The matching curves in the top row don't make your two braids equally good Hadamards, and having one eigenvalue on the $+1$ side of the circle in (d), where (c) has none, doesn't make the longer one better. What you want is the worst-case error: the largest change in any measurement probability, over all inputs, when the braid gate $U$ replaces the ideal Hadamard $H$. It isn't plotted, but you can get it from the lower row with a ruler.

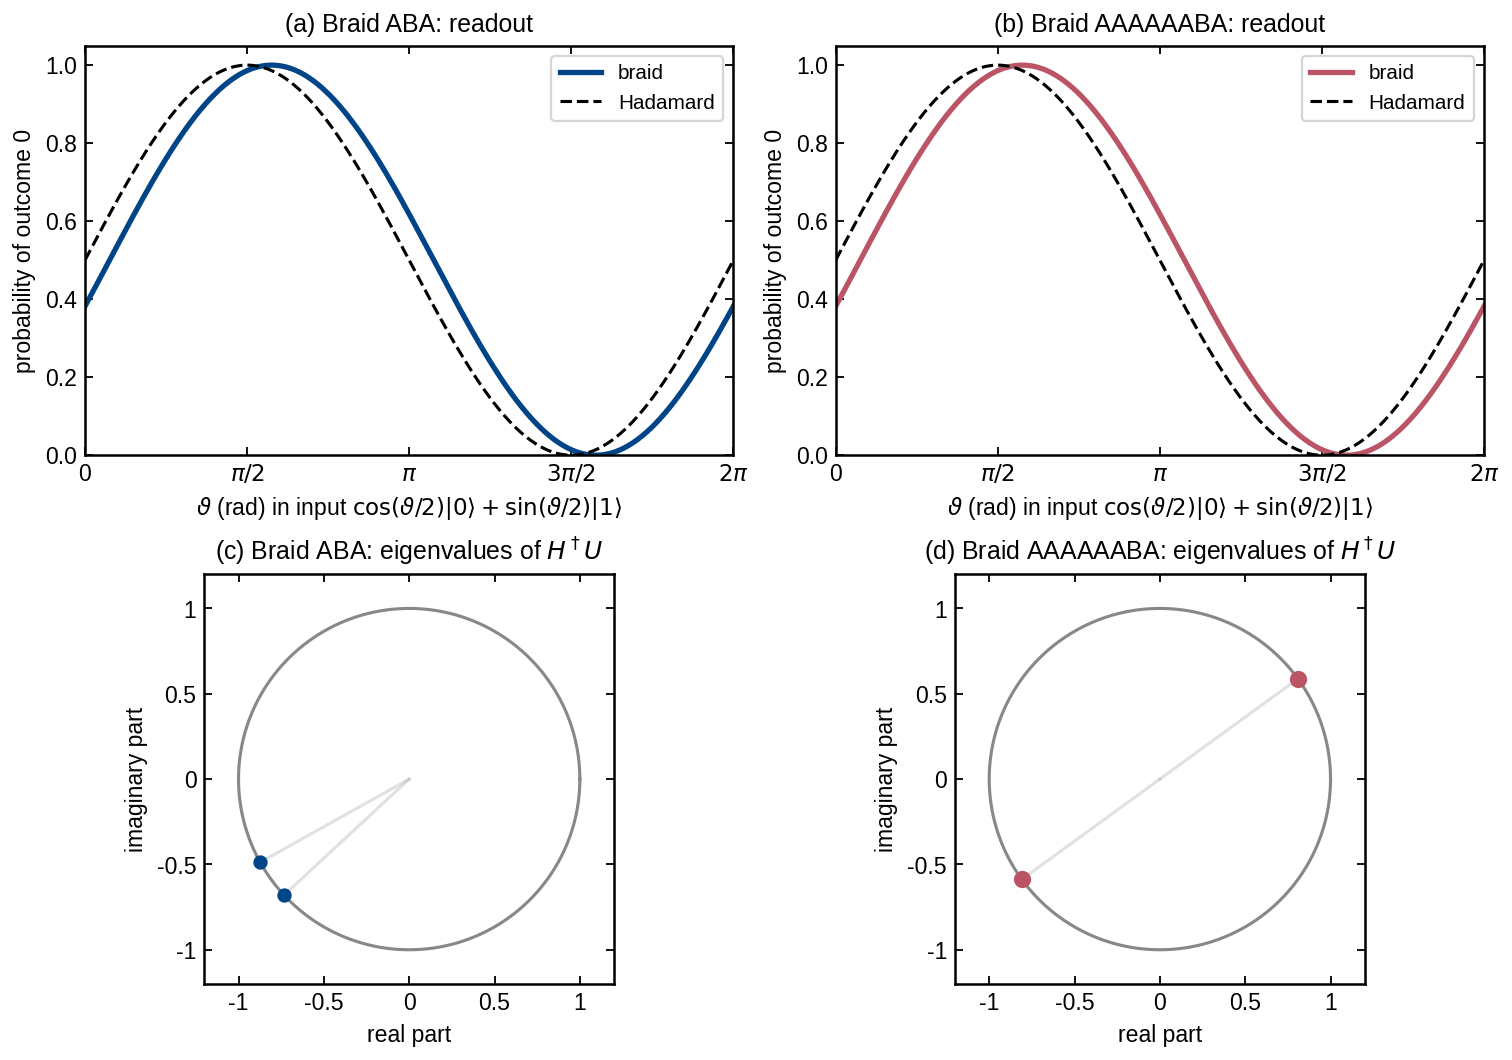

For an input $\psi$, the overlap between the ideal and actual outputs is $\langle\psi|H^\dagger U|\psi\rangle$. This is a weighted average of the two eigenvalues, so it lies on the straight chord joining them. The worst input puts it at the chord's midpoint, the point closest to the origin. By Pythagoras, the trace distance between the outputs is then **half the chord length**, and that is the worst-case error.

In (c) the blue points differ by about 0.14 horizontally and 0.19 vertically:

$$
\tfrac12\sqrt{0.14^2+0.19^2}\approx0.12 .
$$

Where the pair sits on the circle is only a global phase; turning both points together changes nothing. In (d) the chord is a diameter, so the error is 1: for some input, the braid's output is orthogonal to the Hadamard's.

Now compare with the top row. At the left edge of (a), read the vertical gap between the solid and dashed curves. It agrees with the half-chord in (c) to reading accuracy, so for ABA this readout already exposes essentially the full worst-case error. Panel (b) has the same gap, but there it misses most of the error.

The reason is the order of operations. These are ideal exchanges of three Fibonacci anyons, with A exchanging the first pair, B the second, and the rightmost letter acting first. Your longer word is ABA followed by five more A's, which amount to a $Z$ gate up to a phase. That $Z$ flips the sign of the $|1\rangle$ amplitude just before you measure in the $|0\rangle,|1\rangle$ basis, where the sign has no effect.

To expose it, prepare $|0\rangle$, run the braid, apply an ideal Hadamard, and then measure. A perfect gate would return 0 every time. If $p$ is the height of the solid curve at $\vartheta=0$, your braids return 0 with probability

$$
P_0=\tfrac12\pm\sqrt{p(1-p)},
$$

with plus for ABA and minus for the longer word. Put in your reading of $p$: one braid passes about 98–99% of the time, the other only 1–2%, although both start from the same $p$.